# Green's function of the infinite chain

## Premises

An electron moves on an infinite chain of sites $n=0,\pm1,\pm2,\dots$ at positions $na$. Each site carries one orbital $|n\rangle$, and these orbitals are orthonormal. All sites have the same energy, which we take as the zero of energy. Nearest neighbours are coupled by a real matrix element $t>0$, and there are no other couplings:

$$H=t\sum_n\big(|n\rangle\langle n+1|+|n+1\rangle\langle n|\big).\tag{1}$$

The convention with $-t$ in (1) follows on replacing $|n\rangle$ by $(-1)^n|n\rangle$, which multiplies every matrix element between sites $n$ and $0$ by $(-1)^n$.

The operator $H$ is Hermitian and equals $t$ times the sum of two shift operators of norm 1. Its spectrum therefore lies in the segment $[-2t,2t]$ of the real axis. For any complex energy $z$ off this segment, $z-H$ has a bounded inverse, and we define the Green's function

$$g_n\equiv G_{n0}(z)=\langle n|(z-H)^{-1}|0\rangle .$$

A bounded operator maps $|0\rangle$ to a vector of finite norm, so $\sum_n|g_n|^2$ is finite. This is our boundary condition. At a real energy $E$, the retarded Green's function is the limit of $G_{n0}(E+i\eta)$ as $\eta\to0^+$, written $G_{n0}(E+i0)$.

## Step 1. The difference equation

> **Predict.** Take the matrix element of $(z-H)(z-H)^{-1}=1$ between $\langle n|$ and $|0\rangle$. Which values of $g$ appear, and where is the right-hand side nonzero?

By (1), $\langle n|H=t\langle n+1|+t\langle n-1|$. Each site is thus tied to its two neighbours, with a source at the origin:

$$z\,g_n-t\,(g_{n+1}+g_{n-1})=\delta_{n0}.\tag{2}$$

For $n\neq0$ this is a homogeneous linear difference equation of second order with constant coefficients.

## Step 2. Solving away from the source

> **Predict.** Try $g_n\propto\xi^n$. How many values of $\xi$ solve the homogeneous equation, and how many of them give decay as $n\to+\infty$?

Substituting and dividing by $\xi^{n}$ gives

$$t\left(\xi+\frac1\xi\right)=z,\qquad\text{or}\qquad t\xi^2-z\xi+t=0.\tag{3}$$

The product of the two roots is 1. If one root had modulus 1, it could be written $e^{i\theta}$ with real $\theta$, and $z=2t\cos\theta$ would lie on the excluded segment. Hence one root lies strictly inside the unit circle and the other strictly outside. **From here on, $\xi$ is the root with $|\xi|<1$**, and the other root is $1/\xi$.

The roots are distinct, so the equations (2) with $n\ge1$ have the general solution

$$g_n=A\,\xi^n+B\,\xi^{-n},\qquad n\ge0.$$

This form includes $n=0$ because the equation at $n=1$ contains $g_0$. A finite norm requires $B=0$, and then $A=g_0$. The same argument applied to the equations with $n\le-1$ gives $g_n=g_0\,\xi^{-n}$ for $n\le0$. Together,

$$g_n=g_0\,\xi^{|n|}.\tag{4}$$

## Step 3. Matching at the source

> **Predict.** One equation of the set (2) is still unused. What does it give for $g_0$? If a square root appears, what fixes its sign?

At $n=0$, with $g_1=g_{-1}=\xi g_0$, equation (2) reads $(z-2t\xi)\,g_0=1$. Call the bracket $s$ and eliminate $z$ with (3):

$$s=z-2t\xi=t\left(\frac1\xi-\xi\right),\qquad s^2=t^2\left(\xi+\frac1\xi\right)^2-4t^2=z^2-4t^2 .$$

To find the sign of $s$, write the two roots as

$$\xi=\frac{z-s}{2t},\qquad\frac1\xi=\frac{z+s}{2t}.$$

The condition $|\xi|<|1/\xi|$ becomes $|1-s/z|<|1+s/z|$, which says that $s/z$ has a positive real part. Since $(s/z)^2=1-4t^2/z^2$, the ratio $s/z$ is the principal square root of this quantity. Inserting $g_0=1/s$ in (4) gives the result:

$$\boxed{G_{n0}(z)=\frac{\xi^{|n|}}{\sqrt{z^2-4t^2}},\qquad\sqrt{z^2-4t^2}\equiv z\sqrt{1-\frac{4t^2}{z^2}}}\tag{5}$$

The root on the far right is the principal one. With this branch, $\sqrt{z^2-4t^2}$ is positive for real $z>2t$ and **negative** for real $z<-2t$, and $zG_{00}\to1$ as $|z|\to\infty$. Equation (5) holds for the Hamiltonian (1) at every $z$ off the segment $[-2t,2t]$.

## Step 4. The same root from a continued fraction

> **Predict.** Cut the chain so that $N$ sites remain on each side of the origin. No condition at infinity is now imposed. Which root does $g_1/g_0$ approach as $N$ grows?

For $n\ge1$, equation (2) can be rearranged to

$$\frac{g_n}{g_{n-1}}=\frac{t}{z-t\,g_{n+1}/g_n}.$$

The cut sets $g_{N+1}=0$. Working inwards from that end, the ratio $r_N=g_1/g_0$ obeys

$$r_N=\frac{t}{z-t\,r_{N-1}},\qquad r_0=0,$$

which builds a continued fraction with $N$ levels. Its closed form is

$$r_N=\xi\,\frac{1-\xi^{2N}}{1-\xi^{2N+2}}.\tag{6}$$

Equation (6) is true at $N=0$. If it is true at $N-1$, then by (3)

$$\frac1{r_N}=\xi+\frac1\xi-\xi\,\frac{1-\xi^{2N-2}}{1-\xi^{2N}}=\frac{1-\xi^{2N+2}}{\xi\,(1-\xi^{2N})},$$

which completes the induction. Because $|\xi|<1$, we have $r_N\to\xi$. The equation at the origin of the symmetric finite chain is $(z-2t\,r_N)\,g_0=1$, so in the limit

$$G_{00}(z)=\cfrac{1}{z-\cfrac{2t^2}{z-\cfrac{t^2}{z-\cfrac{t^2}{z-\cdots}}}}=\frac1{z-2t\xi},$$

in agreement with (5). The factor 2 at the first level counts the two halves of the chain.

## Step 5. Inside the band

For $|E|<2t$, write $E=2t\cos\theta$ with $0<\theta<\pi$. The roots of (3) at $z=E$ are $e^{i\theta}$ and $e^{-i\theta}$.

> **Predict.** Both roots now have modulus 1. Which is the limit of the inner root as $z\to E+i0$?

Put $\xi=\rho\,e^{-i\varphi}$ with $0<\rho<1$. The imaginary part of (3) is

$$\operatorname{Im}z=t\left(\frac1\rho-\rho\right)\sin\varphi .$$

A positive $\operatorname{Im}z$ requires $\sin\varphi>0$, so the limit is $\xi=e^{-i\theta}$. Then $s=2it\sin\theta=i\sqrt{4t^2-E^2}$, with the positive root, and

$$G_{n0}(E+i0)=-\,\frac{i\,e^{-i|n|\theta}}{\sqrt{4t^2-E^2}}.\tag{7}$$

By (1), a Bloch wave $e^{ikna}$ has energy $2t\cos ka$ and group velocity $-(2ta/\hbar)\sin ka$. For $n>0$, equation (7) is such a wave with $k=-\theta/a$, whose velocity is positive. For $n<0$ it has $k=\theta/a$ and a negative velocity. The retarded Green's function thus describes waves leaving the source in both directions.

## Step 6. The density of states

> **Predict.** The group velocity vanishes at $E=\pm2t$. Does the density of states vanish there, stay finite or diverge?

All sites are equivalent, so the density of states per site and per spin direction is $D(E)=\langle0|\delta(E-H)|0\rangle$. The Sokhotski–Plemelj formula, $\operatorname{Im}\,(x+i0)^{-1}=-\pi\delta(x)$ for real $x$, turns this into $D=-\operatorname{Im}G_{00}(E+i0)/\pi$. With (7),

$$\boxed{D(E)=\frac{1}{\pi\sqrt{4t^2-E^2}},\qquad|E|<2t}\tag{8}$$

At a distance $\epsilon=2t-|E|$ inside either edge, $4t^2-E^2=\epsilon\,(4t-\epsilon)$. Therefore

$$\lim_{\epsilon\to0^+}\sqrt{\epsilon}\;D=\frac{1}{2\pi\sqrt t},$$

and $D$ diverges as an inverse square root at both edges. The divergence is integrable. Since $|dE|=2t\sin\theta\,d\theta$, we have $D\,|dE|=d\theta/\pi$, and the integral over the band is 1: one state per site and spin direction.

## Step 7. Outside the band

> **Predict.** For real $|E|>2t$, what replaces the travelling wave? Does it have the same sign pattern above and below the band?

Both roots of (3) are now real and have the sign $\sigma$ of $E$. Write $\xi=\sigma e^{-\kappa a}$ with $\kappa>0$. Equation (3) and the definition of $s$ give

$$|E|=2t\cosh\kappa a,\qquad s=2\sigma t\sinh\kappa a,$$

so that

$$G_{n0}(E)=\sigma^{|n|+1}\,\frac{e^{-\kappa a|n|}}{2t\sinh\kappa a}.\tag{9}$$

This evanescent wave is positive on every site above the band and alternates in sign below it. It is real, so $D(E)=0$ outside the band.

Let $\Delta=|E|-2t$ be the distance from the nearer edge. The identity $\cosh y-1=2\sinh^2(y/2)$ gives $\Delta=4t\sinh^2(\kappa a/2)$. The decay length of the amplitude is then

$$\lambda=\frac1\kappa=\frac{a}{2\operatorname{arsinh}\sqrt{\Delta/4t}}.\tag{10}$$

The squared amplitude falls by the factor $\xi^2=e^{-2\kappa a}$ per site, so its decay length is $\lambda/2$.

> **Predict.** Replace the band by the parabola that fits its edge. Is the resulting decay length longer or shorter than (10)?

At the upper edge the parabola is $2t-ta^2k^2$. Setting $k=i\kappa_0$ gives $\Delta=ta^2\kappa_0^2$ and a length $\lambda_0=1/\kappa_0=a\sqrt{t/\Delta}$. Since $\operatorname{arsinh}y<y$ for $y>0$, equation (10) gives $\lambda>\lambda_0$. The parabola yields the shorter length, and $\lambda/\lambda_0\to1$ as $\Delta\to0$.

## Numerical illustration: a model alkane chain in its gap

Model an alkane chain, taken as one strand of a molecular gate insulator, by (1) with one orbital per $\mathrm{CH_2}$ unit. The single band stands for the filled states, and the energies above it stand for the gap. Assume a spacing $a$ of 0.13 nm along the axis, a coupling $t$ of 3 eV, and an electron energy lying a distance $\Delta$ of 2 eV above the upper band edge. These are assumed parameters, and the results belong to the model.

> **Predict.** Using (5) and (10), estimate the decay length and the fall of $|G_{n0}|^2$ over 10 units.

Measured from the band centre, the energy is $E=2t+\Delta$, or 8 eV. Equations (5), (9) and (10) give:

| Quantity | Value |
|---|---|
| $s=\sqrt{E^2-4t^2}$ | 5.29 eV |
| $G_{00}=1/s$ | 0.189 eV⁻¹ |
| $\xi=(E-s)/2t$ | 0.451 |
| $\kappa a=-\ln\xi$ | 0.795 |
| Decay length $\lambda$ | 0.163 nm |
| Parabolic-edge length $\lambda_0$ | 0.159 nm |

As an independent check, expand $(E-H)^{-1}$ in Bloch waves with $q=ka$. The part of $e^{inq}$ that is odd in $q$ integrates to zero, leaving

$$G_{n0}(E)=\frac1\pi\int_0^\pi\frac{\cos nq}{E-2t\cos q}\,dq .$$

At a distance of 10 units, numerical integration gives 6.64 × 10⁻⁵ eV⁻¹, and the closed form (5) gives 6.64 × 10⁻⁵ eV⁻¹.

In the gap of this model chain the amplitude thus decays with a length of 0.163 nm. Over 10 units, or 1.30 nm, the squared amplitude falls to 1.23 × 10⁻⁷ of its value at the source.

The curves of $|G_{n0}|$ against energy, drawn for $t$ = 3 eV at the source and at three distances from it, coincide inside the band, where the wave (7) travels without decay, and diverge at the edges $E=\pm2t$. Outside the band they fan out, because the evanescent wave (9) decays faster the farther the energy lies from the edge. The vertical line marks the energy of the example, 8 eV, where each further unit multiplies the amplitude by 0.451.

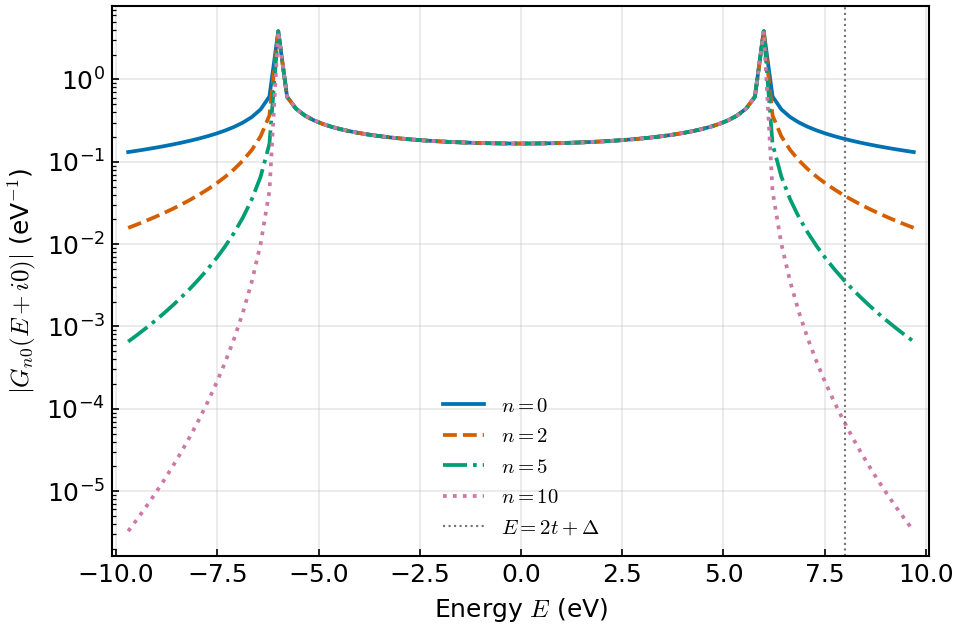

